Dear colleague,

Small contacts under one bump do not behave as separate resistors in parallel. The currents leaving neighbouring spots share the same metal, and each current raises the potential at the other spots. The problem below puts a number on this collective part of the constriction resistance.

## Problem

A domed bump of model metal is pressed onto a thick pad of the same metal. Conductive particles join the two through $n=$ 10 circular spots, each of radius $a$. The centres of the spots lie at random in the landing disc of the bump, which has radius $b$.

| Quantity | Value |
|---|---|
| number of spots, $n$ | 10 |
| spot radius, $a$ | 0.5 µm |
| radius of the landing disc, $b$ | 15 µm |
| resistivity of the metal, $\rho$ (assumed) | 2.5 × 10⁻⁸ Ω m |

Use these premises:

1. Bump and pad extend far beyond the landing disc, both sideways and in depth. Each is treated as a half-space that obeys Ohm's law with resistivity $\rho$.
2. Each flattened particle is replaced by a circular opening in a thin insulating plane between the half-spaces. The opening adds no film resistance and no particle resistance.
3. The centres are independent and uniformly distributed over the disc. The radius $a$ is much less than the spacing, so a spot acts on another as a point source, and each spot keeps the current profile that it has when alone.
4. Each spot carries the same current, $I/n$. The resistance is defined by the power $P$ dissipated in the two half-spaces, $R=P/I^2$.

Find:

**(a)** the resistance $R$, averaged over the positions of the spots;

**(b)** the spot radius that you would infer from this $R$ if you treated the spots as independent;

**(c)** the factor by which the mean resistance changes when the number of spots doubles at fixed $a$ and $b$;

**(d)** the resistance of one definite layout, with one spot at the centre and nine equally spaced on a ring of radius $c=$ 10 µm, first for equal currents and then for a common voltage across all spots.

## Solution

### One spot

Take the half-space that receives the current, and set its potential to zero far away. A current $dI$ that enters at a point of the insulated surface spreads over hemispheres of area $2\pi r^2$. The field is $\rho\,dI/(2\pi r^2)$, and the potential is

$$d\phi=\frac{\rho\,dI}{2\pi r}.$$

For a spot of radius $a$ carrying current $I_1$, try the current density

$$j(r')=\frac{I_1}{2\pi a\sqrt{a^2-r'^2}},$$

where $r'$ is the distance from the centre of the spot. Its integral over the spot is $I_1$, because $\int_0^a r'\,dr'/\sqrt{a^2-r'^2}=a$.

To find the potential at a point $Q$ of the spot, use polar coordinates centred on $Q$. The area element is $t\,dt\,d\psi$, and its factor $t$ cancels the $1/t$ of the potential. What remains is an integral along straight lines through $Q$. On a chord of half-length $h$, with $x$ measured from the middle of the chord, $a^2-r'^2=h^2-x^2$. Each chord therefore gives

$$\int_{-h}^{h}\frac{dx}{\sqrt{h^2-x^2}}=\pi,$$

whatever its length. The chords through $Q$ cover a range of directions $\pi$, so the double integral is $\pi^2$ for every $Q$ in the spot. The potential is uniform there:

$$\phi=\frac{\rho}{2\pi}\,\frac{I_1}{2\pi a}\,\pi^2=\frac{\rho I_1}{4a}.$$

The trial density thus satisfies the condition of a uniform potential on the spot, with no current through the surface around it. The other half-space contributes an equal voltage, since the same current converges there instead of spreading. One isolated spot has resistance $\rho/(2a)$.

### The action of one spot on another

Now put $Q$ on the surface outside the spot, at distance $s>a$ from its centre. The lines from $Q$ that cross the spot fill an angle $2\arcsin(a/s)$, and each chord again gives $\pi$. Hence

$$\phi(s)=\frac{\rho I_1}{2\pi a}\arcsin\frac{a}{s}\;\longrightarrow\;\frac{\rho I_1}{2\pi s}\qquad (a/s\to0).$$

The limit is the point-source potential of premise 3. To see what it means here, define a spacing $d$ by $nd^2=\pi b^2$, which gives $d=$ 8.41 µm. At this distance the full expression exceeds the point-source value by 0.059 %.

### All spots together

Let spot $i$ carry current $I_i$, and let $s_{ij}$ be the distance between the centres of spots $i$ and $j$. Adding the contributions of both half-spaces gives the voltage associated with spot $i$:

$$V_i=\frac{\rho I_i}{2a}+\sum_{j\ne i}\frac{\rho I_j}{\pi s_{ij}}.$$

The power is $P=\sum_i I_iV_i$. With $I_i=I/n$, division by $I^2$ yields

$$R=\frac{\rho}{2na}+\frac{\rho}{\pi n^2}\sum_i\sum_{j\ne i}\frac{1}{s_{ij}}.$$

The first term is that of $n$ independent spots in parallel. The second is the collective term. It depends on where the spots lie, so we need the mean of $1/s$ for two random points in the disc.

### The mean inverse distance

Define the integral over both points of a disc of radius $y$,

$$J(y)=\iint\frac{dA\,dA'}{|\mathbf r-\mathbf r'|}.$$

Enlarge the disc by a thin ring of width $dy$ and area $2\pi y\,dy$. Either of the two points can lie in the new ring, so

$$dJ=2\,(2\pi y\,dy)\,U(y),$$

where $U(y)$ is the integral of $1/|\mathbf r-\mathbf r'|$ over the disc, seen from a point on its rim. In polar coordinates about that rim point, a chord at angle $\psi$ to the diameter has length $2y\cos\psi$. Therefore

$$U(y)=\int_{-\pi/2}^{\pi/2}2y\cos\psi\,d\psi=4y,$$

and

$$\frac{dJ}{dy}=\pi(4y)^2,\qquad J(b)=\frac{16\pi b^3}{3}.$$

Each point has probability density $1/(\pi b^2)$. The mean is

$$\left\langle\frac1s\right\rangle=\frac{J(b)}{(\pi b^2)^2}=\frac{16}{3\pi b}.$$

The double sum has $n(n-1)$ ordered pairs, and each pair has this same mean. The mean resistance becomes

$$\boxed{\;\langle R\rangle=\frac{\rho}{2na}+\frac{16\rho}{3\pi^2b}\left(1-\frac1n\right)\;}$$

For $n=1$ the collective term vanishes, as it must when there is no second spot. Both terms have the unit Ω m/m = Ω.

### (a) The mean resistance

The independent part is

$\rho/(2na)$ = 2.50 mΩ.

The collective part is

$(\rho/\pi)(1-1/n)\langle1/s\rangle$ = 0.811 mΩ.

Their sum is

**$\langle R\rangle$ = 3.31 mΩ.**

The collective part makes up 24.5 % of the total. This is a result for the model metal with the assumed resistivity. Both terms are proportional to $\rho$, so another resistivity rescales the resistance and leaves this percentage unchanged.

The average includes pairs of centres closer than $2a$, whose spots would overlap. Their share can be bounded. With one point fixed, the second has density at most $1/(\pi b^2)$ around it, so these pairs contribute to $\langle1/s\rangle$ at most

$$\frac{1}{\pi b^2}\int_0^{2a}\frac{2\pi s\,ds}{s}=\frac{4a}{b^2}.$$

In the resistance this is at most $(\rho/\pi)(1-1/n)(4a/b^2)$ = 0.064 mΩ.

### (b) The radius inferred from independent spots

If you set the whole resistance equal to $\rho/(2na')$, you obtain an apparent radius

$$a'=\frac{\rho}{2n\langle R\rangle}.$$

Numerically, $a'$ = **0.378 µm**, against the true 0.5 µm. The collective term is positive, so its omission makes the spots appear too small. To recover the true radius, subtract the collective term from the resistance first:

$$a=\frac{\rho}{2n}\left[\langle R\rangle-\frac{16\rho}{3\pi^2b}\left(1-\frac1n\right)\right]^{-1}.$$

### (c) Twice as many spots

With $2n$ spots of the same radius in the same disc, the formula gives

$$\langle R\rangle_{2n}=\frac{\rho}{4na}+\frac{16\rho}{3\pi^2b}\left(1-\frac1{2n}\right).$$

The first term falls to 1.25 mΩ, and the second rises to 0.856 mΩ. The sum is 2.11 mΩ, which is **0.636 times** the value in (a). Independent spots would have given one half. Under the premise of equal currents, added spots reduce the independent part and slightly increase the factor $1-1/n$ in the collective part.

The number of spots $n$ is varied in the plot of $\langle R\rangle$ and its two parts, with $a=$ 0.5 µm, $b=$ 15 µm and $\rho=$ 2.5 × 10⁻⁸ Ω m held fixed. The independent part falls as $1/n$, while the collective part rises slightly and levels off. The two are equal near $n=$ 29, and beyond that the collective part is the larger one, so further spots lower the mean resistance less and less.

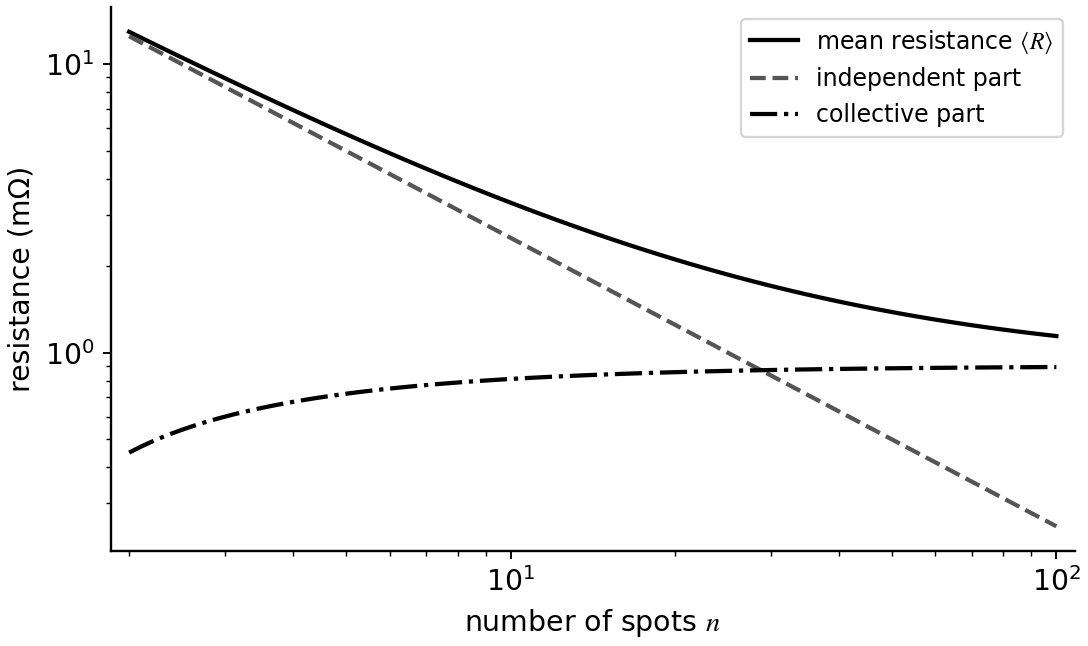

### (d) A definite layout and a common voltage

Equal currents in general require unequal voltages $V_i$. When nothing but the two bodies of metal determines how the current divides, all $V_i$ equal the one voltage $V$ between the far ends. The currents then adjust. The ring layout lets us compare the two cases with two unknowns.

Let the central spot carry $I_0$ and each ring spot $I_1$. Two ring spots that are $k$ places apart have distance $2c\sin(\pi k/9)$. Define

$$u=\frac{\rho}{2a},\qquad w=\frac{\rho}{\pi c},\qquad g=u+\frac w2\sum_{k=1}^{8}\frac{1}{\sin(\pi k/9)}.$$

Here $u$ is the resistance of one isolated spot, $w$ couples the centre to a ring spot, and $g$ collects the effect of the whole ring on one of its members. Their values are

- $u$ = 25.000 mΩ,
- $w$ = 0.79577 mΩ,
- $g$ = 30.292 mΩ.

The voltages at the centre and at the ring are

$$V_0=uI_0+9wI_1,\qquad V_1=wI_0+gI_1.$$

**Equal currents.** With $I_0=I_1=I/n$, the power $I_0V_0+9I_1V_1$ gives

$$R_{\rm eq}=\frac{u+(n-1)(2w+g)}{n^2}.$$

This is **3.1195 mΩ**. It differs from the mean in (a) because this layout has its own set of distances.

**Common voltage.** Setting $V_0=V_1=V$ fixes the ratio of the currents:

$$q=\frac{I_0}{I_1}=\frac{g-9w}{u-w}.$$

The total current is $I=(q+9)I_1$, so

$$R_{\rm cv}=\frac VI=\frac{wq+g}{q+9}.$$

The numbers are $q=$ 0.956 and $R_{\rm cv}=$ **3.1191 mΩ**. The central spot carries less current than a ring spot, since the nine neighbours raise its potential more than the ring spots' own neighbours raise theirs. The resistance is lower than for equal currents by 0.43 µΩ.

The sign of this difference holds for every layout without overlap, within the same point-source description. Write $V_i=\sum_jM_{ij}I_j$, with $M_{ii}=\rho/(2a)$ and $M_{ij}=\rho/(\pi s_{ij})$. Up to the factor $\rho/\pi$, this is the matrix of the electrostatic energy of uniformly charged spherical shells of radius $2a/\pi$, centred on the spots. Spots that do not overlap have $s_{ij}\ge2a$, which is more than the shell diameter $4a/\pi$, so the shells do not overlap either. Their field energy is positive for any nonzero set of charges, and $M$ is therefore positive definite.

Let $I_i^*$ be the currents at common voltage, and let $\delta_i=I/n-I_i^*$. Both sets of currents add up to $I$, so $\sum_i\delta_i=0$. The powers differ by

$$P_{\rm eq}-P_{\rm cv}=2\sum_iV\delta_i+\sum_{i,j}\delta_iM_{ij}\delta_j=\sum_{i,j}\delta_iM_{ij}\delta_j\ge0.$$

For a given layout, the equal-current resistance is thus an upper bound on the common-voltage resistance. The two agree when all $\delta_i$ vanish, that is, when each spot has the same sum of inverse distances to the others.